\section*{Problem}

Let $A$ and $B=A+E$ be Hermitian operators on a Hilbert space of finite dimension. The norm $\|\cdot\|$ is the operator norm, eigenvalues are counted with multiplicity and ordered as $\lambda_1\ge\lambda_2\ge\dots$, and $\delta>0$. Let $P$ project on the eigenvectors of $A$ with eigenvalue in $[a,b]$, and $Q'$ on those of $B$ with eigenvalue outside $(a-\delta,b+\delta)$.

\begin{enumerate}
\item[(a)] Prove by two different methods the Weyl bound and the Davis--Kahan bound
\begin{equation}
|\lambda_k(B)-\lambda_k(A)|\le\|E\|,\qquad \|Q'P\|\le\frac{\|E\|}{\delta}.
\end{equation}
\item[(b)] Let $P$ and $Q'$ belong instead to any two sets of eigenvalues, of $A$ and of $B$, at mutual distance at least $\delta$. Prove $\|Q'P\|\le(\pi/2)\|E\|/\delta$.
\item[(c)] A ring of eight semiconductor quantum dots is modelled by the Hubbard Hamiltonian
\begin{equation}
H=-t\sum_{j,\sigma}\left(c^\dagger_{j+1,\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{j+1,\sigma}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow}
\end{equation}
with assumed hopping $t$ = 0.25 meV and assumed repulsion $U$ = 2 meV. It holds one spin-up and one spin-down electron. Bound the error of the highest Ritz vector after three Lanczos steps that start from the zero-momentum state with both electrons on one dot.
\end{enumerate}

In (a), put $c=(a+b)/2$ and $h=(b-a)/2$. Then $|\alpha-c|\le h$ for the eigenvalues $\alpha$ that belong to $P$, and $|\beta-c|\ge h+\delta$ for the eigenvalues $\beta$ that belong to $Q'$. If $P=0$ or $Q'=0$, the second bound is trivial.

\section*{(a) Route I: extremal vectors}

\textbf{Eigenvalues.} The Courant--Fischer theorem states
\begin{equation}
\lambda_k(B)=\max_{\dim S=k}\ \min_{\phi\in S,\ \|\phi\|=1}\langle\phi|B|\phi\rangle .
\end{equation}
For each unit vector, $\langle\phi|B|\phi\rangle$ differs from $\langle\phi|A|\phi\rangle$ by $\langle\phi|E|\phi\rangle$, which lies in $[-\|E\|,\|E\|]$. The minimum over each $S$, and then the maximum over $S$, therefore shift by at most $\|E\|$. This is the Weyl bound.

\textbf{Eigenvectors.} Let $s=\|Q'P\|>0$; for $s=0$ nothing is to be proved. In finite dimension there is a unit vector $\phi$ in the range of $P$ with $\|Q'\phi\|=s$. Put $\chi=Q'\phi/s$. On the range of $Q'$ the operator $B-c$ has no zero eigenvalue, so its sign is unitary there, and $\chi'=\mathrm{sgn}(B-c)\,\chi$ is a unit vector in that range. Now split one matrix element:
\begin{equation}
\langle\chi'|E|\phi\rangle=\langle\chi'|(B-c)|\phi\rangle-\langle\chi'|(A-c)|\phi\rangle .
\end{equation}
In the first term $(B-c)\chi'=|B-c|\chi$ lies in the range of $Q'$, hence
\begin{equation}
\langle\chi'|(B-c)|\phi\rangle=s\,\langle\chi|\,|B-c|\,|\chi\rangle\ge s(h+\delta).
\end{equation}
In the second term $(A-c)\phi$ lies in the range of $P$ and has norm at most $h$, hence
\begin{equation}
|\langle\chi'|(A-c)|\phi\rangle|=|\langle\chi'|Q'P(A-c)|\phi\rangle|\le sh .
\end{equation}
Together, $\|E\|\ge|\langle\chi'|E|\phi\rangle|\ge s(h+\delta)-sh=s\delta$, which is the Davis--Kahan bound.

\section*{(a) Route II: a path and an operator equation}

\textbf{Eigenvalues.} Let $A(\eta)=A+\eta E$ with $0\le\eta\le1$. By Rellich's theorem the eigenvalues $\mu_j(\eta)$ and orthonormal eigenvectors $v_j(\eta)$ can be chosen real-analytic in $\eta$. Since $\langle v_j|v_j\rangle=1$, the derivatives of the vectors cancel and
\begin{equation}
\frac{d\mu_j}{d\eta}=\langle v_j|E|v_j\rangle,\qquad \left|\frac{d\mu_j}{d\eta}\right|\le\|E\| .
\end{equation}
Two analytic branches coincide or meet at finitely many points of $[0,1]$. The ordered eigenvalue $\lambda_k(\eta)$ is thus continuous and follows one branch on each of finitely many intervals. Integration from $0$ to $1$ gives the Weyl bound.

\textbf{Eigenvectors.} Let $X=Q'P$ and $Y=Q'EP$. Because $Q'$ commutes with $B$ and $P$ with $A$,
\begin{equation}
(B-c)X-X(A-c)=Y .
\label{syl}
\end{equation}
Let $D$ be the inverse of $B-c$ on the range of $Q'$ and zero on its complement, and let $K=(A-c)P$. Then $\|D\|\le1/(h+\delta)$ and $\|K\|\le h$. Multiplication of (\ref{syl}) by $D$ from the left gives $X=DY+DXK$, and iteration gives
\begin{equation}
X=\sum_{n=0}^{N}D^{n+1}YK^n+D^{N+1}XK^{N+1}.
\end{equation}
The last term has norm at most $[h/(h+\delta)]^{N+1}$, which tends to zero as $N\to\infty$. Hence
\begin{equation}
\|X\|\le\|Y\|\sum_{n=0}^{\infty}\frac{h^n}{(h+\delta)^{n+1}}=\frac{\|Y\|}{\delta}\le\frac{\|E\|}{\delta}.
\end{equation}

\section*{(b) General separated sets}

Equation (\ref{syl}) still holds, with any real $c$. Between eigenvectors of $B$ and $A$ it reads $(\beta-\alpha)X_{\beta\alpha}=Y_{\beta\alpha}$, now with $|\beta-\alpha|\ge\delta$. To divide by $\beta-\alpha$, define the odd function
\begin{equation}
g(x)=\frac{\sin x}{2}\int_0^\infty e^{-|x|y}\tanh\frac{\pi y}{2}\,dy .
\end{equation}

\textbf{Its norm.} Summing over the half-periods of the sine gives
\begin{equation}
\int_0^\infty|\sin x|\,e^{-xy}dx=\frac{1}{1+y^2}\coth\frac{\pi y}{2}.
\end{equation}
The integrand is non-negative, so the order of integration may be exchanged:
\begin{equation}
\int_{-\infty}^{\infty}|g(x)|\,dx=\int_0^\infty\frac{dy}{1+y^2}=\frac{\pi}{2}.
\end{equation}

\textbf{Its transform.} Let $\omega\ge1$. The double integral converges absolutely, so the $x$ integral may be done first:
\begin{equation}
\int_{-\infty}^{\infty}g(x)\sin\omega x\,dx=\frac12\int_0^\infty\tanh\frac{\pi y}{2}\left[\frac{y}{y^2+(\omega-1)^2}-\frac{y}{y^2+(\omega+1)^2}\right]dy .
\end{equation}
Insert the partial fractions
\begin{equation}
\tanh\frac{\pi y}{2}=\frac{4y}{\pi}\sum_{k=0}^\infty\frac{1}{(2k+1)^2+y^2}
\end{equation}
and use, for $p>0$ and $q\ge0$,
\begin{equation}
\int_0^\infty\frac{y^2\,dy}{(y^2+p^2)(y^2+q^2)}=\frac{\pi}{2(p+q)} .
\end{equation}
All terms are non-negative, so sum and integral may be exchanged, and the sum telescopes:
\begin{equation}
\int_{-\infty}^{\infty}g(x)\sin\omega x\,dx=\sum_{k=0}^\infty\left[\frac{1}{2k+\omega}-\frac{1}{2k+2+\omega}\right]=\frac1\omega .
\end{equation}
Both sides are odd in $\omega$, so the result holds for $|\omega|\ge1$. As $g$ is odd, $\int g(x)e^{i\omega x}dx=i/\omega$. With $\omega=(\beta-\alpha)/\delta$ this yields
\begin{equation}
X=\frac{1}{i\delta}\int_{-\infty}^{\infty}g(x)\,e^{iBx/\delta}\,Y\,e^{-iAx/\delta}\,dx .
\end{equation}
The exponentials are unitary, so $\|X\|\le(\pi/2)\|Y\|/\delta\le(\pi/2)\|E\|/\delta$.

\section*{(c) Lanczos run on the Hubbard ring}

\textbf{Block.} With site indices modulo 8, define
\begin{equation}
|d\rangle=\frac{1}{\sqrt8}\sum_j c^\dagger_{j\uparrow}c^\dagger_{j+d,\downarrow}|\mathrm{vac}\rangle .
\end{equation}
A hop of either electron changes $d$ by one, so the amplitude between neighbouring $d$ is $-2t$. Take $e_0=|0\rangle$, $e_d=(-1)^d(|d\rangle+|8-d\rangle)/\sqrt2$ for $d=1,2,3$, and $e_4=|4\rangle$. In this invariant block $H$ is tridiagonal, with diagonal $(U,0,0,0,0)$ and off-diagonal elements $(2\sqrt2,2,2,2\sqrt2)\,t$. Since the latter are positive, Lanczos from $e_0$ generates $e_0,e_1,e_2,\dots$ in turn.

\textbf{Ritz pair.} Let $\theta=zt$ be the highest eigenvalue of the leading $3\times3$ block. Its eigenvalue equation gives
\begin{equation}
\left(z-\frac Ut\right)(z^2-4)=8z,\qquad v=\frac1n\left(\frac{z^2-4}{4\sqrt2},\ \frac z2,\ 1,\ 0,\ 0\right),
\end{equation}
where $n$ normalises $v$. The part of $Hv$ outside the Krylov space is the residual $r=(H-\theta)v=(2t/n)\,e_3$, with norm $\rho=2t/n$. The values are $\theta$ = 2.2354 meV and $\rho$ = 0.0352 meV.

\textbf{Perturbation.} Set $B=H$ and $E=|r\rangle\langle v|+|v\rangle\langle r|$. As $\langle v|r\rangle=0$, the operator $A=H-E$ satisfies $Av=\theta v$. On the orthonormal pair $v,\ r/\rho$, $E$ exchanges the two vectors with factor $\rho$, so $\|E\|=\rho$. The Weyl bound places an eigenvalue of $H$ within $\rho$ of $\theta$.

\textbf{Gap.} Every two-dimensional subspace contains a unit vector orthogonal to $e_0$. On it the repulsion vanishes, and the hopping, $-2t$ times a unitary shift plus its adjoint, has expectation at most $4t$. By Courant--Fischer, $\lambda_2(H)\le4t$. Put $\delta=\theta-4t$ = 1.24 meV. Since $\rho<\delta$, the eigenvalue near $\theta$ is $\lambda_1$, and the others lie outside $(\theta-\delta,\theta+\delta)$.

\textbf{Bounds.} Take $a=b=\theta$. The range of $P$ contains $v$, and $Q'$ projects on the complement of the top eigenvector $\psi$. With $\lambda_1\ge\theta$ from the variational principle,
\begin{equation}
\theta\le\lambda_1\le\theta+\rho,\qquad \sin\angle(v,\psi)=\|Q'v\|\le\frac{\rho}{\theta-4t}.
\end{equation}
The bound on the sine is 0.0285. Diagonalisation of the full $5\times5$ block gives a sine of 0.0200 and $\lambda_1$ = 2.2361 meV, in accord with both bounds. These numbers belong to the model with the assumed $t$ and $U$.

The Davis--Kahan step, which bounds the angle between the Ritz vector $v$ and the top eigenvector $\psi$, is plotted against the repulsion $U$ at fixed $t$ = 0.25 meV, together with the sine from diagonalisation of the $5\times5$ block. Both curves fall as $U$ grows, and the sine stays below its bound over the whole range; the vertical line marks the assumed $U$ = 2 meV.

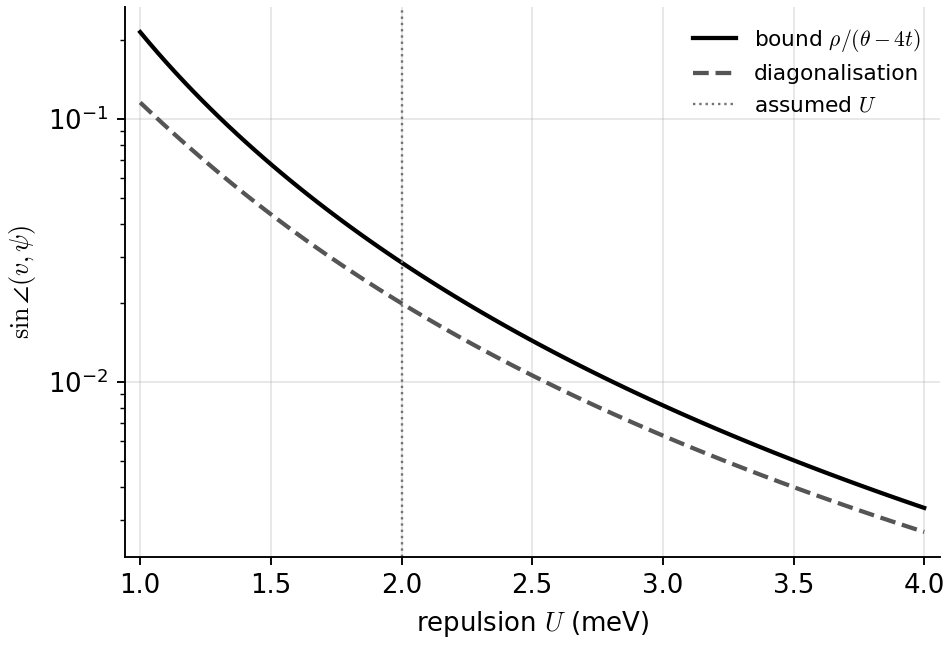

\section*{What each route assumes}

Both routes assume Hermitian $A$ and $B$ in finite dimension and, for the constant 1 in the Davis--Kahan bound, eigenvalues of $P$ within $h$ of a centre $c$ and those of $Q'$ at least $h+\delta$ from it.

\textbf{Route I} uses the Courant--Fischer theorem and a unit vector at which $\|Q'P\|$ is attained. It needs neither a path from $A$ to $B$ nor a solution of an operator equation.

\textbf{Route II} uses Rellich's theorem for the linear path and the convergence of the series for $X$, which follows from $h<h+\delta$. Its extension in (b) replaces the series by an integral and assumes a distance of at least $\delta$ between the two sets, with no condition on their arrangement; the constant is then $\pi/2$.